\section*{Recoupling two dysprosium atoms: a five-point recurrence for the $9j$ symbol}

\subsection*{Problem}

Two Dy atoms, $a$ and $b$, are held at separate sites and labelled by them, so no exchange symmetry is imposed on their spin state. Each has electronic angular momentum $J=8$ and nuclear spin $I=5/2$. Angular momenta are measured in units of $\hbar$. Set
\begin{equation}
\mathbf j_1=\mathbf J_a,\quad \mathbf j_2=\mathbf I_a,\quad
\mathbf j_3=\mathbf J_b,\quad \mathbf j_4=\mathbf I_b,\qquad
\mathbf J_{ik}=\mathbf j_i+\mathbf j_k .
\end{equation}
The quantum numbers of $\mathbf J_{12}$ and $\mathbf J_{34}$ are the hyperfine quantum numbers $f_a$ and $f_b$. Those of the total electronic angular momentum $\mathbf J_{13}$ and the total nuclear spin $\mathbf J_{24}$ are $x$ and $y$. The sum of all four has quantum numbers $F$ and $M_F$. Take the model Hamiltonian
\begin{equation}\label{eq:H}
H=a_{\rm hf}\,(\mathbf j_1\cdot\mathbf j_2+\mathbf j_3\cdot\mathbf j_4)+C\,\mathbf j_1\cdot\mathbf j_3 ,
\end{equation}
with the assumed parameters $a_{\rm hf}/h=100$ MHz and $C/h=0.1$ MHz. All energies and times below belong to this model. The pair is prepared with $f_a=21/2$, $f_b=19/2$ and $F=18$.

\begin{enumerate}
\item[(a)] For arbitrary $j_1,\dots,j_4$, derive a recurrence that links $9j$ symbols at neighbouring $(x,y)$, the other seven arguments being fixed.
\item[(b)] Solve it for the prepared state. Give the $9j$ symbols and the probability of each value of $x$.
\item[(c)] To first order in $C$, find the energy levels involved and the time after which the atoms have swapped their hyperfine quantum numbers.
\item[(d)] Show that the recurrence does not separate the states with $f_a=f_b$. Derive a second recurrence that does, and use it to obtain the splitting in (c) without expanding in $C$.
\end{enumerate}

\subsection*{Conventions and tools}

Clebsch--Gordan coefficients have Condon--Shortley phases, and angular momenta are coupled in the order written. Abbreviate $\bar\jmath=j(j+1)$, and likewise $\bar x$, $\bar f_a$ and so on. The $9j$ symbol is defined by the overlap of the two coupling schemes:
\begin{equation}\label{eq:U}
\begin{split}
U(x,y)&=\langle (j_1j_3)x,(j_2j_4)y;FM_F\,|\,(j_1j_2)f_a,(j_3j_4)f_b;FM_F\rangle\\
&=\sqrt{(2x+1)(2y+1)(2f_a+1)(2f_b+1)}
\begin{Bmatrix} j_1&j_2&f_a\\ j_3&j_4&f_b\\ x&y&F\end{Bmatrix}.
\end{split}
\end{equation}
The overlaps are real and independent of $M_F$. They form an orthogonal matrix with one column for each pair $(f_a,f_b)$. Its rows are the points of the \emph{grid}: all $(x,y)$ for which $(j_1,j_3,x)$, $(j_2,j_4,y)$ and $(x,y,F)$ obey the triangle rule. Write $|x,y\rangle$ for the corresponding states at fixed $F$ and $M_F$.

Reduced matrix elements of a vector operator are defined by the Wigner--Eckart theorem in the form
\begin{equation}
\langle j'm'|T_q|jm\rangle=(-1)^{j'-m'}
\begin{pmatrix} j'&1&j\\ -m'&q&m\end{pmatrix}\langle j'\|T\|j\rangle ,
\end{equation}
so that $\langle j\|j\|j\rangle=\sqrt{j(j+1)(2j+1)}$. Three standard results of Racah algebra are used. For a vector $\mathbf T$ acting on the pair $13$ and a vector $\mathbf V$ acting on the pair $24$,
\begin{equation}\label{eq:scalar}
\langle x',y'|\mathbf T\cdot\mathbf V|x,y\rangle=(-1)^{x+y'+F}
\begin{Bmatrix} F&y'&x'\\ 1&x&y\end{Bmatrix}
\langle x'\|T\|x\rangle\langle y'\|V\|y\rangle .
\end{equation}
For the first member of a coupled pair,
\begin{equation}\label{eq:red}
\langle x'\|j_1\|x\rangle=(-1)^{j_1+j_3+x+1}\sqrt{(2x+1)(2x'+1)}
\begin{Bmatrix} j_1&x'&j_3\\ x&j_1&1\end{Bmatrix}\langle j_1\|j_1\|j_1\rangle .
\end{equation}
If $(p,q,r)$ and $(p,q,r-1)$ both obey the triangle rule,
\begin{equation}\label{eq:sixj}
\begin{Bmatrix} p&q&r\\ 1&r-1&q\end{Bmatrix}\sqrt{q(q+1)(2q+1)}
=\frac{(-1)^{p+q+r}\,g(r;p,q)}{2\sqrt{r(4r^2-1)}},
\end{equation}
where
\begin{equation}
g(r;p,q)=\sqrt{\bigl[r^2-(p-q)^2\bigr]\bigl[(p+q+1)^2-r^2\bigr]} .
\end{equation}

\subsection*{(a) The five-point recurrence}

\paragraph{Two operators.}
Define
\begin{equation}
K=2(\mathbf j_1\cdot\mathbf j_2-\mathbf j_3\cdot\mathbf j_4),\qquad
S=2(\mathbf j_1\cdot\mathbf j_2+\mathbf j_3\cdot\mathbf j_4).
\end{equation}
Since $2\,\mathbf j_1\cdot\mathbf j_2=\mathbf J_{12}^2-\mathbf j_1^2-\mathbf j_2^2$, and similarly for the pair $34$, both are diagonal in the $(f_a,f_b)$ scheme. Their eigenvalues are, respectively,
\begin{equation}\label{eq:eig}
\begin{aligned}
\lambda&=\bar f_a-\bar f_b-\bar\jmath_1-\bar\jmath_2+\bar\jmath_3+\bar\jmath_4,\\
\mu&=\bar f_a+\bar f_b-\bar\jmath_1-\bar\jmath_2-\bar\jmath_3-\bar\jmath_4 .
\end{aligned}
\end{equation}
To express them in the $(x,y)$ scheme, introduce $\mathbf A=\mathbf j_1-\mathbf j_3$ and $\mathbf B=\mathbf j_2-\mathbf j_4$. Then $2\mathbf j_{1,3}=\mathbf J_{13}\pm\mathbf A$ and $2\mathbf j_{2,4}=\mathbf J_{24}\pm\mathbf B$. Multiplying out,
\begin{equation}\label{eq:KS}
K=\mathbf J_{13}\cdot\mathbf B+\mathbf A\cdot\mathbf J_{24},\qquad
S=\mathbf J_{13}\cdot\mathbf J_{24}+\mathbf A\cdot\mathbf B .
\end{equation}
The operators $\mathbf J_{13}$ and $\mathbf J_{24}$ conserve $x$ and $y$. The vector $\mathbf A$ acts on the pair $13$, so it conserves $y$ and changes $x$ by $0$ or $\pm1$. Likewise $\mathbf B$ conserves $x$ and changes $y$ by $0$ or $\pm1$. The product $\mathbf A\cdot\mathbf B$ has cancelled from $K$. Hence $K$ links $(x,y)$ to five points: itself, $(x\pm1,y)$ and $(x,y\pm1)$.

\paragraph{Diagonal element.}
We have $\mathbf J_{13}\cdot\mathbf A=\mathbf j_1^2-\mathbf j_3^2$. By the projection theorem, within a multiplet of given $x$ or $y$,
\begin{equation}\label{eq:proj}
\mathbf A\to\frac{\bar\jmath_1-\bar\jmath_3}{\bar x}\,\mathbf J_{13},\qquad
\mathbf B\to\frac{\bar\jmath_2-\bar\jmath_4}{\bar y}\,\mathbf J_{24}.
\end{equation}
A vector has zero expectation value in a state of zero angular momentum, so the first fraction is to be read as zero at $x=0$ and the second at $y=0$. Let $c(x,y)$ be the eigenvalue of $\mathbf J_{13}\cdot\mathbf J_{24}$. The diagonal element of $K$ is
\begin{equation}\label{eq:d}
d(x,y)=c(x,y)\left[\frac{\bar\jmath_1-\bar\jmath_3}{\bar x}+\frac{\bar\jmath_2-\bar\jmath_4}{\bar y}\right],\qquad
c(x,y)=\tfrac12(\bar F-\bar x-\bar y).
\end{equation}

\paragraph{Off-diagonal elements.}
Write $\mathbf A=2\mathbf j_1-\mathbf J_{13}$. The second term has no element between different $x$. In \eqref{eq:red}, take the bra $x$ and the ket $x-1$, and permute the columns of the $6j$ symbol into the form \eqref{eq:sixj} with $(p,q,r)=(j_3,j_1,x)$. The two phases cancel. The same steps apply to $\mathbf B$, and
\begin{equation}\label{eq:AB}
\langle x\|A\|x-1\rangle=\frac{g(x;j_1,j_3)}{\sqrt x},\qquad
\langle y\|B\|y-1\rangle=\frac{g(y;j_2,j_4)}{\sqrt y}.
\end{equation}
Interchanging bra and ket reverses the sign of each, by the phase in \eqref{eq:red}.

Now insert \eqref{eq:AB} in \eqref{eq:scalar} and use \eqref{eq:sixj} again. For $\mathbf A\cdot\mathbf J_{24}$ take $(p,q,r)=(F,y,x)$. The ket has $x-1$, so the phases combine to $(-1)^{x-1+y+F}(-1)^{x+y+F}=-1$. For $\mathbf J_{13}\cdot\mathbf B$ take $(p,q,r)=(F,x,y)$. Both phases are then $(-1)^{x+y+F}$, and their product is $+1$. Therefore
\begin{equation}\label{eq:ab}
\begin{aligned}
\langle x,y|K|x-1,y\rangle&=-\alpha(x,y), & \alpha(x,y)&=\tfrac12\,\rho_x\,g(x;y,F),\\
\langle x,y|K|x,y-1\rangle&=+\beta(x,y), & \beta(x,y)&=\tfrac12\,\sigma_y\,g(y;x,F),
\end{aligned}
\end{equation}
with
\begin{equation}\label{eq:rho}
\rho_x=\frac{g(x;j_1,j_3)}{x\sqrt{4x^2-1}},\qquad
\sigma_y=\frac{g(y;j_2,j_4)}{y\sqrt{4y^2-1}} .
\end{equation}
The matrix of $K$ is real and Hermitian, hence symmetric, which supplies the remaining elements.

\paragraph{Result.}
Evaluate $K$ between $\langle x,y|$ and a state of given $(f_a,f_b)$. Acting to the right it gives $\lambda U(x,y)$. Acting to the left it gives five terms:
\begin{equation}\label{eq:five}
\boxed{\begin{aligned}
\lambda\,U(x,y)={}&d(x,y)\,U(x,y)\\
&-\alpha(x+1,y)\,U(x+1,y)-\alpha(x,y)\,U(x-1,y)\\
&+\beta(x,y+1)\,U(x,y+1)+\beta(x,y)\,U(x,y-1).
\end{aligned}}
\end{equation}
Terms whose point lies off the grid are omitted. The factor $\sqrt{(2f_a+1)(2f_b+1)}$ in \eqref{eq:U} is common to all terms, so \eqref{eq:five} holds equally for $\sqrt{(2x+1)(2y+1)}$ times the $9j$ symbol. The coefficients $d$, $\alpha$ and $\beta$ do not contain $f_a$ or $f_b$. If $\lambda$ is a simple eigenvalue of $K$ at the given $F$, the recurrence and the condition $\sum U^2=1$ fix the column up to its sign.

\subsection*{(b) The column for the prepared state}

\paragraph{Grid and spectrum.}
Here $j_1=j_3=J$ and $j_2=j_4=I$. Thus $d=0$, $\lambda=\bar f_a-\bar f_b$, and
\begin{equation}
\rho_x=\sqrt{\frac{(2J+1)^2-x^2}{4x^2-1}},\qquad
\sigma_y=\sqrt{\frac{(2I+1)^2-y^2}{4y^2-1}} .
\end{equation}
For $F=18$ the grid is $x\le16$, $y\le5$, $x+y\ge18$, which has ten points. The other scheme has $f_a,f_b\le21/2$ and $f_a+f_b\ge18$, which gives ten pairs. Equation \eqref{eq:eig} yields
\begin{equation}\label{eq:spec}
\begin{array}{c|cccccc}
f_a&21/2&21/2&21/2&21/2&19/2&19/2\\
f_b&21/2&19/2&17/2&15/2&19/2&17/2\\ \hline
\lambda&0&21&40&57&0&19\\
\mu&80&59&40&23&38&19
\end{array}
\end{equation}
The other four pairs follow by interchanging $f_a$ and $f_b$, which reverses $\lambda$ and keeps $\mu$. The prepared state has $\lambda=21$, a simple eigenvalue.

The grid has six links in $x$ and six in $y$. Their coefficients, from \eqref{eq:ab}, are pure numbers:
\begin{equation}
\begin{array}{c|cccccc}
(x,y)&(16,5)&(15,5)&(14,5)&(16,4)&(15,4)&(16,3)\\ \hline
\alpha&14.984&18.704&17.454&11.493&12.526&7.550\\
\beta&26.458&22.420&16.310&33.933&25.166&34.243
\end{array}
\end{equation}

\paragraph{Reduction to four unknowns.}
With $d=0$, every term on the right of \eqref{eq:five} changes the parity of $x+y$. Collect the odd and the even points in two column vectors,
\begin{equation}\label{eq:uv}
\begin{aligned}
u&=\bigl(U(16,5),\,U(14,5),\,U(15,4),\,U(16,3)\bigr)^{T},\\
v&=\bigl(U(15,5),\,U(16,4),\,U(13,5),\,U(14,4),\,U(15,3),\,U(16,2)\bigr)^{T}.
\end{aligned}
\end{equation}
The ten equations become
\begin{equation}\label{eq:L}
\lambda v=Lu,\qquad \lambda u=L^{T}v,
\end{equation}
where
\begin{equation}
L=\begin{pmatrix}
-\alpha(16,5)&-\alpha(15,5)&\beta(15,5)&0\\
\beta(16,5)&0&-\alpha(16,4)&\beta(16,4)\\
0&-\alpha(14,5)&0&0\\
0&\beta(14,5)&-\alpha(15,4)&0\\
0&0&\beta(15,4)&-\alpha(16,3)\\
0&0&0&\beta(16,3)
\end{pmatrix}.
\end{equation}
From \eqref{eq:L}, $\lambda\,u^Tu=u^TL^Tv=\lambda\,v^Tv$. For $\lambda\ne0$ the two parities therefore carry equal weight, $u^Tu=v^Tv=1/2$. Eliminating $v$ gives $L^TL\,u=\lambda^2u$, with
\begin{equation}\label{eq:N}
L^TL=\begin{pmatrix}
924.52&280.25&-640.03&897.78\\
280.25&920.48&-623.64&0\\
-640.03&-623.64&1425.00&-580.00\\
897.78&0&-580.00&2381.00
\end{pmatrix}.
\end{equation}
Its eigenvalues are 361, 441, 1600 and 3249, the squares of the nonzero $\lambda$ in \eqref{eq:spec}.

\paragraph{Overall sign.}
At the corner $(16,2)$ we have $x=j_1+j_3$ and $F=x+y$. For $M_F=F$ this state is a product: both electronic projections equal $8$, and the nuclear pair has $y=2$ with projection $2$. Let $m$ be the projection of $\mathbf j_2$. Expanding the prepared state in uncoupled states gives
\begin{equation}\label{eq:corner}
\begin{split}
U(16,2)=\sum_{m=1/2}^{5/2}
&\langle \tfrac52,m;\tfrac52,2-m|2,2\rangle\,
\langle f_a,8+m;f_b,10-m|18,18\rangle\\
&\times\langle 8,8;\tfrac52,m|f_a,8+m\rangle\,
\langle 8,8;\tfrac52,2-m|f_b,10-m\rangle .
\end{split}
\end{equation}
With Condon--Shortley phases, a coefficient whose first projection is maximal is positive, so the last two factors are positive. A coefficient $\langle p,m_p;q,m_q|r,r\rangle$ has the sign $(-1)^{p-m_p}$. Since $f_a-8=5/2$, the first two factors both have the sign $(-1)^{5/2-m}$. Hence $U(16,2)>0$. The last row of $\lambda v=Lu$ reads $\lambda U(16,2)=\beta(16,3)U(16,3)$, so $U(16,3)>0$ as well.

\paragraph{Solution.}
Divide $u$ by its last component. The first three rows of $(L^TL-\lambda^2)u=0$ are then three linear equations in three unknowns, with the solution
\begin{equation}
\frac{u}{U(16,3)}=\bigl(-0.2228,\;4.0321,\;3.0000,\;1\bigr)^T .
\end{equation}
The fourth row is satisfied by these values. The condition $u^Tu=1/2$ gives $U(16,3)=0.1379$, and $v=Lu/\lambda$ gives the even points. Division by the square root in \eqref{eq:U} gives the $9j$ symbols:
\begin{equation}\label{eq:table}
\begin{array}{c|c|r|r}
(x,y)&x+y&U(x,y)&10^3\times 9j\\ \hline
(16,5)&\text{odd}&-0.0307&-0.0768\\
(14,5)&\text{odd}&0.5559&1.4837\\
(15,4)&\text{odd}&0.4136&1.1804\\
(16,3)&\text{odd}&0.1379&0.4324\\ \hline
(15,5)&\text{even}&-0.0316&-0.0816\\
(16,4)&\text{even}&-0.0423&-0.1170\\
(13,5)&\text{even}&-0.4620&-1.2781\\
(14,4)&\text{even}&0.1850&0.5460\\
(15,3)&\text{even}&0.4461&1.4436\\
(16,2)&\text{even}&0.2248&0.8343
\end{array}
\end{equation}
As a check, the sum \eqref{eq:corner} evaluates to $0.2248$, the last entry for $U$. At $(15,4)$ all four neighbours lie on the grid, and the four off-diagonal terms of \eqref{eq:five}, in the order written there, add up to
\begin{equation}
(0.486)+(-2.318)+(-0.709)+(11.226)=8.685,
\end{equation}
which equals $\lambda U(15,4)$.

The probability of total electronic angular momentum $x$ is $P(x)=\sum_yU(x,y)^2$:
\begin{equation}
P(13)=0.2135,\quad P(14)=0.3432,\quad
P(15)=0.3710,\quad P(16)=0.0723.
\end{equation}

\subsection*{(c) Level splitting and swap time}

The Hamiltonian \eqref{eq:H} is a scalar and conserves $F$ and $M_F$. Its second term is diagonal on the grid:
\begin{equation}\label{eq:Hgrid}
H=\tfrac12a_{\rm hf}\,S+C\,w(x),\qquad w(x)=\tfrac12\bar x-\bar J .
\end{equation}
For $x=13,14,15,16$ the values of $w$ are 19, 33, 48 and 64.

At $C=0$ the prepared state has the energy $E_0=a_{\rm hf}\mu/2$, that is $E_0/h=2950$ MHz. By \eqref{eq:spec} it shares this energy with the swapped state $(19/2,21/2)$ and with no other state of the same $F$ and $M_F$. The nearest other level is $h\times950$ MHz away, while the norm of the perturbation is $Cw(16)=h\times6.4$ MHz. Apply first-order degenerate perturbation theory to these two states.

Exchanging two rows of a $9j$ symbol multiplies it by $(-1)^{\Sigma}$, where $\Sigma$ is the sum of its nine arguments. For $j_1=j_3$ and $j_2=j_4$, exchanging the first two rows swaps $f_a$ and $f_b$. Labelling the columns by $(f_a,f_b)$,
\begin{equation}\label{eq:swap}
U_{f_bf_a}(x,y)=(-1)^{2J+2I+f_a+f_b+F+x+y}\,U_{f_af_b}(x,y).
\end{equation}
For the prepared state the phase is $-(-1)^{x+y}$. The prepared column is $(u,v)$, so the swapped column is $(u,-v)$. Their normalized sum and difference are
\begin{equation}
|{\rm o}\rangle=\sqrt2\,(u,0),\qquad |{\rm e}\rangle=\sqrt2\,(0,v).
\end{equation}
These occupy disjoint sets of grid points, so $Cw(x)$ has no element between them. The first-order shifts are its expectation values. With the entries of \eqref{eq:table},
\begin{equation}\label{eq:shifts}
\begin{aligned}
\delta E_{\rm o}&=2C\sum_{x+y\ {\rm odd}}w\,U^2=39.368\,C=h\times3.9368\ \text{MHz},\\
\delta E_{\rm e}&=2C\sum_{x+y\ {\rm even}}w\,U^2=36.266\,C=h\times3.6266\ \text{MHz}.
\end{aligned}
\end{equation}
The splitting is
\begin{equation}\label{eq:Delta}
\Delta=\delta E_{\rm o}-\delta E_{\rm e}=3.102\,C=h\times0.3102\ \text{MHz}.
\end{equation}

The mean of the two shifts is the expectation value of $C\,\mathbf j_1\cdot\mathbf j_3$ in the prepared state, and it can be checked without $9j$ symbols. Within a hyperfine multiplet $f$, the projection theorem replaces the electronic angular momentum of an atom by $\eta(f)$ times its total angular momentum, where $\eta(f)=(\bar f+\bar J-\bar I)/(2\bar f)$. Here $\eta(f_a)=0.7619$ and $\eta(f_b)=0.8170$, so
\begin{equation}
\langle\mathbf j_1\cdot\mathbf j_3\rangle
=\tfrac12\,\eta(f_a)\,\eta(f_b)\,(\bar F-\bar f_a-\bar f_b)=37.817.
\end{equation}
This equals the mean of the two coefficients of $C$ in \eqref{eq:shifts}.

The prepared state is $(|{\rm o}\rangle+|{\rm e}\rangle)/\sqrt2$ and the swapped state is $(|{\rm o}\rangle-|{\rm e}\rangle)/\sqrt2$. With zeroth-order states and first-order energies, the two components acquire the relative phase $t\Delta/\hbar$ in a time $t$. The probability of finding the swapped state is then $\sin^2(t\Delta/2\hbar)$. It first reaches one at
\begin{equation}
t_{\rm swap}=\frac{h}{2\Delta}=\frac{1}{2\times0.3102\ \text{MHz}}=1612\ \text{ns}.
\end{equation}

\subsection*{(d) The nine-point recurrence}

The columns $(21/2,21/2)$ and $(19/2,19/2)$ both have $\lambda=0$. For them the phase in \eqref{eq:swap} is $(-1)^{x+y}$, so $u=0$. Equation \eqref{eq:five} reduces to $L^Tv=0$. The matrix $L$ has rank four, because \eqref{eq:N} has no zero eigenvalue. Four independent equations for six unknowns leave a two-dimensional space of solutions, and the five-point recurrence does not separate the two columns.

The operator $S$ does. By \eqref{eq:eig}, $\mu+\lambda$ fixes $f_a$ and $\mu-\lambda$ fixes $f_b$, so no two columns share both eigenvalues. In \eqref{eq:KS} the term $\mathbf A\cdot\mathbf B$ changes $x$ and $y$ independently by $0$ or $\pm1$. The eigenvalue equation of $S$ is therefore a nine-point recurrence,
\begin{equation}\label{eq:nine}
\bigl[\mu-c(x,y)\bigr]U(x,y)=\sum_{x'=x-1}^{x+1}\;\sum_{y'=y-1}^{y+1}
\langle x,y|\mathbf A\cdot\mathbf B|x',y'\rangle\,U(x',y').
\end{equation}
Its coefficients follow from \eqref{eq:scalar}, \eqref{eq:proj} and \eqref{eq:AB}.

For the two Dy atoms the diagonal reduced elements of $\mathbf A$ and $\mathbf B$ vanish by \eqref{eq:proj}. The four corners $(x\pm1,y\pm1)$ remain in the sum. They require two more standard $6j$ symbols:
\begin{equation}
\begin{aligned}
\begin{Bmatrix} F&y&x\\ 1&x-1&y-1\end{Bmatrix}
&=\frac{(-1)^{x+y+F}\,G(x+y)}{2\sqrt{xy(4x^2-1)(4y^2-1)}},\\
\begin{Bmatrix} F&y-1&x\\ 1&x-1&y\end{Bmatrix}
&=\frac{(-1)^{x+y+F-1}\,G(x-y)}{2\sqrt{xy(4x^2-1)(4y^2-1)}},
\end{aligned}
\end{equation}
where $G(z)=\sqrt{[z^2-F^2][z^2-(F+1)^2]}$. Insert them in \eqref{eq:scalar}, using $\langle y-1\|B\|y\rangle=-\langle y\|B\|y-1\rangle$ for the second:
\begin{equation}
\begin{aligned}
\langle x,y|S|x-1,y-1\rangle&=-\tfrac12\,\rho_x\sigma_y\,G(x+y),\\
\langle x,y-1|S|x-1,y\rangle&=+\tfrac12\,\rho_x\sigma_y\,G(x-y).
\end{aligned}
\end{equation}
The diagonal element is $c(x,y)$. All these elements conserve the parity of $x+y$, so $S$ splits into two blocks. In the order \eqref{eq:uv},
\begin{equation}
S_{\rm o}=\begin{pmatrix}
20&0&-2.896&0\\
0&51&10.752&0\\
-2.896&10.752&41&10.000\\
0&0&10.000&29
\end{pmatrix},
\end{equation}
\begin{equation}
S_{\rm e}=\begin{pmatrix}
36&6.607&0&-2.421&0&0\\
6.607&25&0&0&-2.755&0\\
0&0&65&14.983&0&0\\
-2.421&0&14.983&56&16.591&0\\
0&-2.755&0&16.591&45&13.607\\
0&0&0&0&13.607&32
\end{pmatrix}.
\end{equation}
The eigenvalues of $S_{\rm o}$ are 19, 23, 40 and 59, the values of $\mu$ for $f_a\ne f_b$ in \eqref{eq:spec}. The block $S_{\rm e}$ has these four and, in addition, 38 and 80. The last two are simple, and their eigenvectors are, up to sign, the columns $(19/2,19/2)$ and $(21/2,21/2)$. The vectors of part (b) satisfy $S_{\rm o}u=\mu u$ and $S_{\rm e}v=\mu v$ with $\mu=59$.

By \eqref{eq:Hgrid}, $H$ splits into the same two blocks. By Weyl's inequality, no eigenvalue moves by more than the norm of the perturbation. That norm is less than half the distance from $E_0$ to the nearest other level. The two levels of part (c) are therefore the highest eigenvalue of the odd block and the second highest of the even block. Numerical diagonalization gives
\begin{equation}
\frac{E_{\rm o}-E_0}{h}=3.9376\ \text{MHz},\qquad
\frac{E_{\rm e}-E_0}{h}=3.6272\ \text{MHz}.
\end{equation}
The splitting of the model is $(E_{\rm o}-E_{\rm e})/h=0.3105$ MHz, which differs from the first-order value \eqref{eq:Delta} by 0.084\,\%.

The plot below follows the splitting of these two levels to larger $C$, at fixed $a_{\rm hf}/h=100$ MHz and $F=18$, and compares it with the first-order value \eqref{eq:Delta}. The two agree for $C\ll a_{\rm hf}$, but for $C\gg a_{\rm hf}$ the splitting levels off. In that limit the two states become the grid points $(16,3)$ and $(16,4)$, which have the same $w$, so only the diagonal elements of $S$ separate them, by $\tfrac12a_{\rm hf}(29-25)=2a_{\rm hf}$.

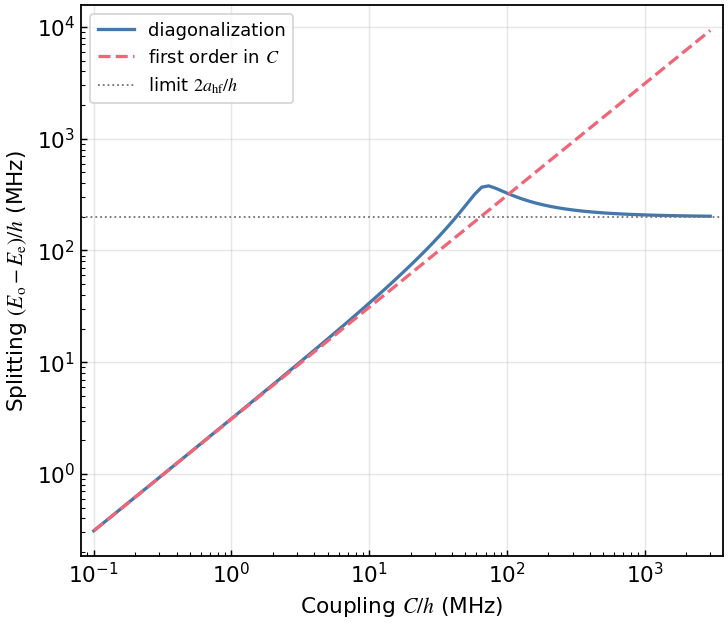

